# Do I add a vent panel's latch pressure to its inertial overpressure?

A light aluminium panel closes a vent in the wall of a hydrogen equipment room. Latches hold it until the overpressure inside reaches $p_s$ = 1 kPa. It then moves straight outwards, and I count the vent as open once the panel has travelled $x$ = 0.3 m. I assume an areal mass $m$ = 6 kg/m² for the panel and a constant pressure rise rate $G$ = 100 kPa/s for the deflagration.

For a panel released at low pressure, with leakage during its motion neglected, I have

$$t_0=\left(\frac{6mx}{G}\right)^{1/3},\qquad \Pi=\left(6mxG^2\right)^{1/3},$$

where $t_0$ is the opening time and $\Pi$ is the overpressure added while the panel moves. My numbers give $t_0$ = 47.6 ms and $\Pi$ = 4.76 kPa.

My latches don't let go at zero overpressure, though. Is the overpressure at opening simply $p_s+\Pi$, which would be 5.76 kPa?

## Answer

No, not if the latches let go completely. The overpressure at opening is then

$$P=\Pi+\frac{p_s^2}{\Pi}+\dots$$

with no term linear in $p_s$. For your model panel the full equation of motion gives $P$ = 4.94 kPa.

The latch pressure does two things. It raises the pressure from which the motion starts, and it pushes the panel from the first instant, which shortens the time left for the pressure to rise. To first order in $p_s$ the two effects cancel.

### Where the low release pressure enters

Measure overpressure relative to the outside, and time $t$ from release. Let $y(t)$ be the panel's displacement. The premises are:

- The panel is rigid and moves horizontally, without friction or air resistance.
- The overpressure acts uniformly on its inner face.
- Leakage is neglected until $y=x$, so the overpressure is $p_s+Gt$ throughout the motion.

Newton's second law per unit area is then

$$m\ddot y=p_s+Gt .$$

The panel starts at rest from $y=0$, so integrating twice gives

$$m y=\frac{p_s t^2}{2}+\frac{G t^3}{6}.$$

Your formulas follow when the first term on the right is dropped. This is where "released at low pressure" enters. The ratio of the dropped term to the kept one is $3p_s/(Gt)$. At $t=t_0$ it becomes $3p_s/\Pi$, so "low" means that $3p_s$ is small compared with $\Pi$. In your case the ratio is 0.630.

### The first correction

Keep the term. Write $q=Gt$ for the overpressure added between release and opening, set $y=x$, and multiply by $6G^2$:

$$q^3+3p_s q^2=\Pi^3 .$$

The overpressure at opening is $P=p_s+q$. Adding $3p_s^2q+p_s^3$ to both sides completes the cube:

$$P^3=\Pi^3+3p_s^2\,q+p_s^3 .$$

The extra terms on the right begin at second order in $p_s$, so $P=\Pi$ to first order and $q=\Pi-p_s$ to the same order. Putting this $q$ back into the right-hand side and taking the cube root gives

$$P=\Pi+\frac{p_s^2}{\Pi}+O\!\left(\frac{p_s^3}{\Pi^2}\right).$$

Subtracting $p_s$ gives the added overpressure, and dividing that by $G$ gives the opening time:

$$q=\Pi-p_s+\frac{p_s^2}{\Pi}+\dots,\qquad t=t_0-\frac{p_s}{G}+\frac{p_s^2}{G\Pi}+\dots$$

So the *added* overpressure does have a first-order correction, namely $-p_s$. In the total it cancels against the $p_s$ already present at release.

The two cubic equations also give bounds that need no expansion. For $p_s>0$, the first shows that $q<\Pi$, and the second that $P>\Pi$. Hence

$$\Pi<P<\Pi+p_s .$$

Your sum is an upper bound under these premises.

### Why there is no linear term

Compare your panel with an identical one that has no latches and is free from the moment a ramp of the same rate $G$ leaves zero. That panel opens at overpressure $\Pi$. When the ramp reaches $p_s$, after a time $p_s/G$, the free panel already has

$$v=\frac{p_s^2}{2mG},\qquad y=\frac{p_s^3}{6mG^2}.$$

From then on both panels feel the same pressure. All your panel lacks is this head start in speed and position, which is of second and third order in $p_s$. With your numbers the head start is 0.833 m/s and 2.78 mm, against a travel of 300 mm.

### How large it is for your panel

Solving the cubic for your latch setting gives:

- **Opening time:** 39.4 ms instead of 47.6 ms.
- **Added overpressure:** 3.94 kPa instead of 4.76 kPa.
- **Overpressure at opening:** 4.94 kPa, which is 0.182 kPa above $\Pi$. The leading correction $p_s^2/\Pi$ puts this rise at 0.210 kPa.

Your sum therefore overstates the overpressure at opening by 0.818 kPa in this model.

Here is the same panel with three latch settings, all pressures in kPa:

| $p_s$ | $P$ from the cubic | $\Pi+p_s^2/\Pi$ | $\Pi+p_s$ |
|---|---|---|---|
| 0.5 | 4.81 | 4.81 | 5.26 |
| 1 | 4.94 | 4.97 | 5.76 |
| 2 | 5.39 | 5.60 | 6.76 |

Doubling the latch pressure quadruples the leading correction $p_s^2/\Pi$.

How does the overpressure at opening change as you raise the latch pressure? The plot compares $P$ from the cubic with the leading correction and your sum, for latches that let go completely and with $m$ = 6 kg/m², $x$ = 0.3 m and $G$ = 100 kPa/s held fixed. The cubic's curve leaves $\Pi$ almost flat while your sum climbs steadily from the start, and the leading correction follows the cubic at low $p_s$ but runs above it as $p_s$ grows.

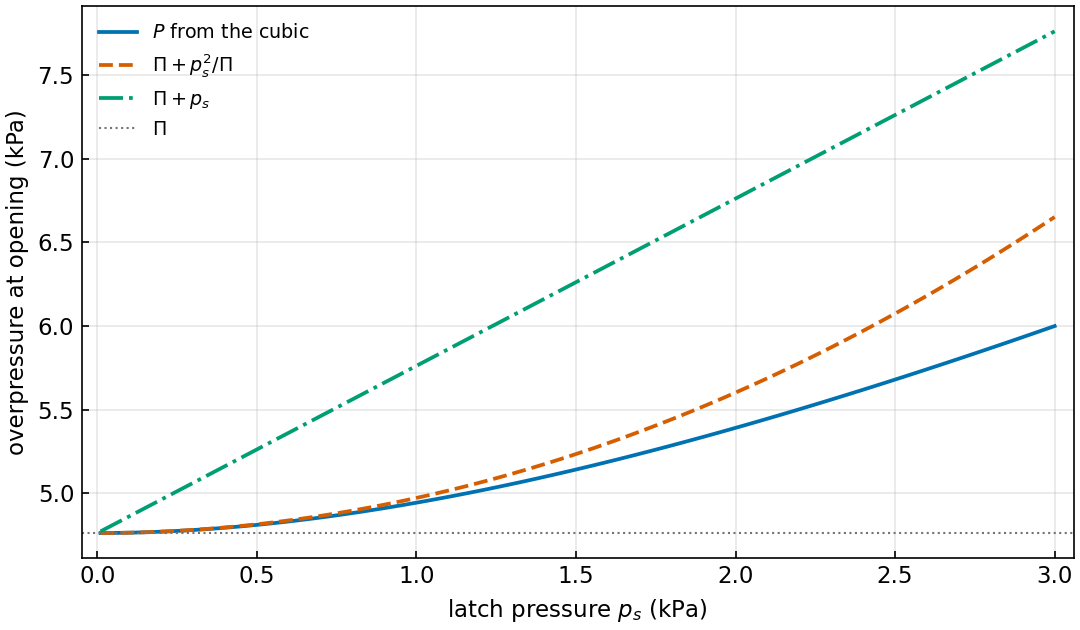

### When your sum is right

The cancellation depends on the restraint disappearing at release. Suppose instead that a constant resistance $r$ per unit area, with $0\le r\le p_s$, opposes the panel throughout its travel. The driving pressure is then $p_s-r+Gt$. The derivation above carries over with $p_s-r$ in place of $p_s$, and the overpressure at opening becomes

$$P=r+\Pi+\frac{(p_s-r)^2}{\Pi}+\dots$$

If the whole restraint persists, $r=p_s$. The net push then starts from zero, the motion takes exactly $t_0$, and $P=p_s+\Pi$. So add the part of the restraint that stays during the motion. The part that vanishes at release enters first through its square.